# Vortex-entry barrier and power-law dark counts in a thin strip

**Student:** A superconducting strip on silicon carries a current below its critical value. No photon arrives, yet the detector clicks. I am told that vortices enter at the edge. Why should that give a power law in the current? Thermal activation gives exponentials.

**Lecturer:** The exponential acts on an energy that becomes logarithmic in the current. We derive that energy from these premises.

1. The strip occupies $0<x<w$ and is long in $y$. Its thickness $d$ is much smaller than the London depth $\lambda$, so the current is uniform over the thickness. There is no applied field, and $\lambda$ does not depend on the current.
2. The width is much smaller than the Pearl length, defined here as $\Lambda=2\lambda^2/d$. We work in the limit $w/\Lambda\to0$ and drop the field made by the strip's own current.
3. A bias current $I$ flows along $+y$ with uniform sheet density $I/w$, held fixed by a source.
4. A vortex has a core of size $\xi$, bounded by a streamline of the vortex current. Its condensation energy is left out.
5. Each vortex crossing has the same probability of giving a count. The count rate is $R=\Omega\,e^{-U/k_BT}$, where $U\gg k_BT$ is the barrier and $\Omega$ does not depend on $I$.

## The current around a vortex

**Student:** What does dropping the self-field do to the London equation?

**Lecturer:** Let $\mathbf K$ be the sheet current and $\theta$ the phase, with its sign chosen so that current flows towards growing $\theta$. With $\Phi_0=h/2q_e$, where $q_e$ is the elementary charge,

$$\frac{\mu_0\lambda^2}{d}\mathbf K=\frac{\Phi_0}{2\pi}\nabla\theta-\mathbf A .$$

Premise 2 removes $\mathbf A$. Define

$$\varepsilon_0=\frac{\Phi_0^2 d}{4\pi\mu_0\lambda^2},\qquad\text{so that}\qquad \mathbf K=\frac{2\varepsilon_0}{\Phi_0}\nabla\theta .$$

The kinetic energy per area is $\mu_0\lambda^2K^2/2d$. Since $\mu_0\lambda^2/d=\Phi_0^2/4\pi\varepsilon_0$, the energy is

$$E=\frac{\varepsilon_0}{2\pi}\int|\nabla\theta|^2\,dx\,dy .$$

Now put a vortex at $(x_0,0)$, with $\theta$ growing by $2\pi$ on an anticlockwise turn. Charge conservation lets us write $\nabla\theta=(\partial_yG,-\partial_xG)$. The winding then requires

$$\nabla^2G=-2\pi\,\delta(x-x_0)\,\delta(y),\qquad G=0\ \text{at}\ x=0,w .$$

The edge condition says that no current leaves the strip.

**Student:** And the solution is an infinite row of image vortices?

**Lecturer:** It has a closed form:

$$G=\frac12\ln\frac{\cosh(\pi y/w)-\cos[\pi(x+x_0)/w]}{\cosh(\pi y/w)-\cos[\pi(x-x_0)/w]} .$$

Check it piece by piece. Write $z=x+\mathrm jy$ with $\mathrm j^2=-1$, keeping the letter $i$ for a current. The identity $\cosh 2b-\cos2a=2|\sin(a+\mathrm jb)|^2$ turns $G$ into

$$G=-\ln\left|\frac{\sin[\pi(z-x_0)/2w]}{\sin[\pi(z+x_0)/2w]}\right| .$$

This is the real part of an analytic function away from the zeros of the sines, so it is harmonic there. Inside the strip the one zero is at $z=x_0$. At $x=0$ and at $x=w$ the two cosines in the first form are equal, so $G=0$. Far along the strip the ratio tends to 1 and $G\to0$.

At a small distance $r$ from the vortex, the denominator in the first form becomes $\pi^2r^2/2w^2$ and the numerator becomes $2\sin^2(\pi x_0/w)$. Hence

$$G\to\ln\left[\frac{2w}{\pi r}\sin\frac{\pi x_0}{w}\right].$$

The term $-\ln r$ supplies the required $-2\pi\delta$ source.

## The vortex energy

**Student:** The energy integral diverges at $r=0$. You will now cut it off by hand.

**Lecturer:** By premise 4, and I owe you the precise convention. The core boundary is the streamline $G=G_c$ with

$$G_c=\ln\left[\frac{2w}{\pi\xi}\sin\frac{\pi x_0}{w}\right].$$

By the limit we just found, this curve tends to the circle $r=\xi$ when $\xi$ is small against the distances to both edges. The convention needs $G_c>0$.

Outside the core $\nabla^2G=0$, so $|\nabla G|^2=\nabla\cdot(G\nabla G)$. The divergence theorem gives

$$\int|\nabla G|^2\,dx\,dy=\oint G\,\partial_nG\,dl .$$

The edges and the far ends contribute nothing, because $G=0$ there. On the core boundary $G=G_c$ is constant, and the flux of $\nabla G$ into the core is $2\pi$ by the source equation. The integral is therefore $2\pi G_c$. Because $|\nabla\theta|=|\nabla G|$,

$$E_v(x_0)=\varepsilon_0\ln\left[\frac{2w}{\pi\xi}\sin\frac{\pi x_0}{w}\right].$$

**Student:** Why insist on a streamline? A circle would be simpler.

**Lecturer:** On a circle $G$ varies, and the boundary integral would pick up terms that depend on $\xi/x_0$. On a streamline $G$ comes out of the integral, so the formula holds without expanding in $\xi/x_0$.

## The work of the current source

**Student:** Now add the bias. The cross term between the bias current and the vortex current should give the driving force.

**Lecturer:** Calculate it. The cross term is proportional to

$$\int \partial_xG\,dx\,dy=\oint G\,n_x\,dl ,$$

taken over the region outside the core. The edges give zero because $G=0$. The core boundary gives $G_c\oint n_x\,dl=0$, since the boundary is closed. The cross term vanishes. The energy of the uniform bias current itself does not depend on $x_0$.

**Student:** Then the vortex feels no force from the current, which cannot be right.

**Lecturer:** You have left out the source. As the vortex moves, the phase difference along the strip changes, and this produces a voltage. The first London equation $\mathbf E=(\mu_0\lambda^2/d)\,\partial_t\mathbf K$ becomes $\mathbf E=(\Phi_0/2\pi)\,\partial_t\nabla\theta$. Follow a path along $y$ at some $x>x_0$, which the vortex has not crossed. The voltage drop along the current is $(\Phi_0/2\pi)\,d(\Delta\theta)/dt$.

To find $\Delta\theta$, define $P(x)=\int_{-\infty}^{\infty}G\,dy$. Integrating the source equation over $y$ gives

$$P''=-2\pi\,\delta(x-x_0),\qquad P(0)=P(w)=0 .$$

So $P=ax$ to the left of the vortex and $P=b(w-x)$ to the right. Continuity requires $ax_0=b(w-x_0)$, and the jump in slope requires $a+b=2\pi$. Therefore $b=2\pi x_0/w$. Since $\partial_y\theta=-\partial_xG$, the phase difference on the right is

$$\Delta\theta=-P'(x>x_0)=b=\frac{2\pi x_0}{w} .$$

At fixed current, bringing the vortex from the edge $x=0$ to $x_0$ makes the source deliver

$$I\int V\,dt=\frac{\Phi_0}{2\pi}I\,\Delta\theta=\frac{I\Phi_0x_0}{w} .$$

The energy of strip and source together, measured from the state without a vortex, is

$$U(x_0)=\varepsilon_0\ln\left[\frac{2w}{\pi\xi}\sin\frac{\pi x_0}{w}\right]-\frac{I\Phi_0x_0}{w} .$$

**Student:** What about the other edge?

**Lecturer:** A vortex of opposite winding enters at $x=w$. Reflection $x\to w-x$ maps it onto this problem with the same barrier, so its contribution is absorbed in $\Omega$.

## The top of the barrier

**Lecturer:** Set $u=\pi x_0/w$ and define the reduced current

$$i=\frac{I\Phi_0}{\pi\varepsilon_0} .$$

Then $U/\varepsilon_0=\ln[(2w/\pi\xi)\sin u]-iu$. The derivative with respect to $u$ is $\cot u-i$, and the second derivative is $-1/\sin^2u<0$. There is one stationary point, a maximum, at

$$u_s=\operatorname{arccot}i,\qquad x_s=\frac w\pi\operatorname{arccot}i ,$$

with $0<\operatorname{arccot}i\le\pi/2$ for $i\ge0$. From $\cot u_s=i$ follows $\sin u_s=1/\sqrt{1+i^2}$. Substitution gives the barrier:

$$\boxed{U=\varepsilon_0\left\{\ln\frac{2w}{\pi\xi\sqrt{1+i^2}}-i\operatorname{arccot}i\right\}}$$

**Student:** At zero current the maximum sits in the middle of the strip. With current it moves towards the entry edge.

**Lecturer:** Yes, because $\operatorname{arccot}i$ falls as $i$ grows. For $i\gg1$ the saddle is at $x_s\approx w/\pi i$. There the vortex energy depends on the logarithm of the distance to the edge, and that distance scales as $1/I$.

## Where the power law comes from

**Student:** So for large $i$ I replace $\sqrt{1+i^2}$ by $i$, drop the last term, and finish.

**Lecturer:** You may not drop the last term. For $i>1$,

$$i\operatorname{arccot}i=i\arctan\frac1i=1-\frac1{3i^2}+\dots$$

It tends to 1, not to 0. The other term obeys

$$-\tfrac12\ln(1+i^2)=-\ln i-\frac1{2i^2}+\dots$$

Adding the two,

$$\frac U{\varepsilon_0}=\ln\frac{2w}{\pi\xi i}-1-\frac1{6i^2}+O(i^{-4}) .$$

Absorb the $-1$ into the logarithm and insert the definition of $i$. With Euler's number $\mathrm e$,

$$U=\varepsilon_0\left[\ln\frac{I_v}{I}-\frac1{6i^2}+O(i^{-4})\right],\qquad I_v=\frac{2w\varepsilon_0}{\mathrm e\,\xi\,\Phi_0} .$$

With $\nu=\varepsilon_0/k_BT$, the Arrhenius factor is

$$e^{-U/k_BT}=\left(\frac I{I_v}\right)^{\nu}\exp\left[\frac{\nu}{6i^2}+O\!\left(\frac{\nu}{i^4}\right)\right].$$

**Student:** For $i\gg1$ the second factor is 1, and the power law is complete.

**Lecturer:** Not from $i\gg1$ alone. The correction to $U/\varepsilon_0$ is small then, but the Arrhenius factor multiplies it by $\nu$. The second factor tends to 1 under the stronger condition $i^2\gg\nu/6$, together with $i\gg1$. Under both conditions

$$\boxed{R\simeq\Omega\left(\frac I{I_v}\right)^{\varepsilon_0/k_BT}}$$

The current must also stay below $I_v$ for the barrier to be positive. At $I=I_v$ the reduced current is $2w/\pi\mathrm e\xi$, so a range with $i\gg1$ requires $w\gg\pi\mathrm e\xi/2$.

**Student:** A measurement would give me a slope on a log-log plot. Does that slope suffer from the same correction?

**Lecturer:** Differentiate the full barrier. The terms from $\sqrt{1+i^2}$ and from the derivative of $\operatorname{arccot}i$ cancel, leaving $dU/di=-\varepsilon_0\operatorname{arccot}i$. Hence

$$\frac{d\ln R}{d\ln I}=\nu\,i\operatorname{arccot}i=\nu\left(1-\frac1{3i^2}+\dots\right).$$

The relative error of the slope is $1/3i^2$, with no factor $\nu$. So $i\gg1$ suffices for the relative accuracy of the exponent, while the size of the Arrhenius factor needs the stronger condition.

The local exponent $d\ln R/d\ln I$ of the full barrier is compared here with the constant exponent $\nu$ of the pure power law, both divided by $\nu$ and for constant $\Omega$. The full curve rises from zero at $i=0$ and approaches the power-law value from below. It reaches 0.785 at $i=1$ and 0.965 at $i=3$.

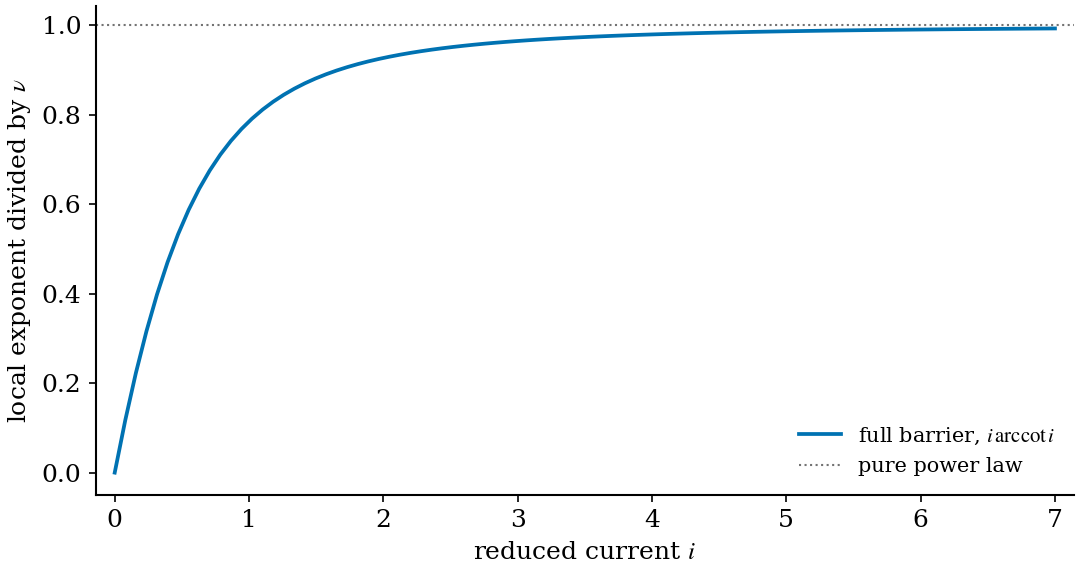

**Student:** And if I reject your constant $\Omega$?

**Lecturer:** Suppose $\Omega\propto I^p$. Then $\ln\Omega$ adds $p$ to the slope, and the exponent becomes $\nu+p$. The barrier is unchanged.

## A strip at low temperature

**Student:** Put in numbers for a tungsten silicide strip.

**Lecturer:** I take a model strip of that kind, 150 nm wide at 1 K. Its thickness of 5 nm, its London depth of 1400 nm and its core size of 5 nm are assumed, so the results belong to the model. The bias is 4 µA.

The ratio $w/\Lambda$ is 1.91 × 10⁻⁴, in keeping with premise 2. The other quantities follow from the formulas above:

| Quantity | Value |
|---|---|
| $\varepsilon_0$ | 4.31 meV |
| $\nu=\varepsilon_0/k_BT$ | 50.0 |
| $I_v$ | 7.37 µA |
| $i$ | 3.81 |
| $x_s$ | 12.3 nm |
| $U/k_BT$, full barrier | 30.0 |
| $\nu\ln(I_v/I)$ | 30.6 |

**Student:** The last two rows look close enough to me.

**Lecturer:** Exponentiate them. The full Arrhenius factor is 9.03 × 10⁻¹⁴, and the power law gives 5.14 × 10⁻¹⁴. The full one is larger by a factor of 1.76. The leading correction $\exp(\nu/6i^2)$ predicts 1.78. Here $i^2$ is 14.5 and $\nu/6$ is 8.34, so the condition $i^2\gg\nu/6$ is not met and the correction factor has to be kept.

**Student:** And the slope?

**Lecturer:** The local exponent $\nu\,i\operatorname{arccot}i$ is 48.9, against $\nu=$ 50.0. Raise the current by a factor of 1.1. With constant $\Omega$, the full barrier multiplies the dark-count rate by 107, and the pure power law multiplies it by 118.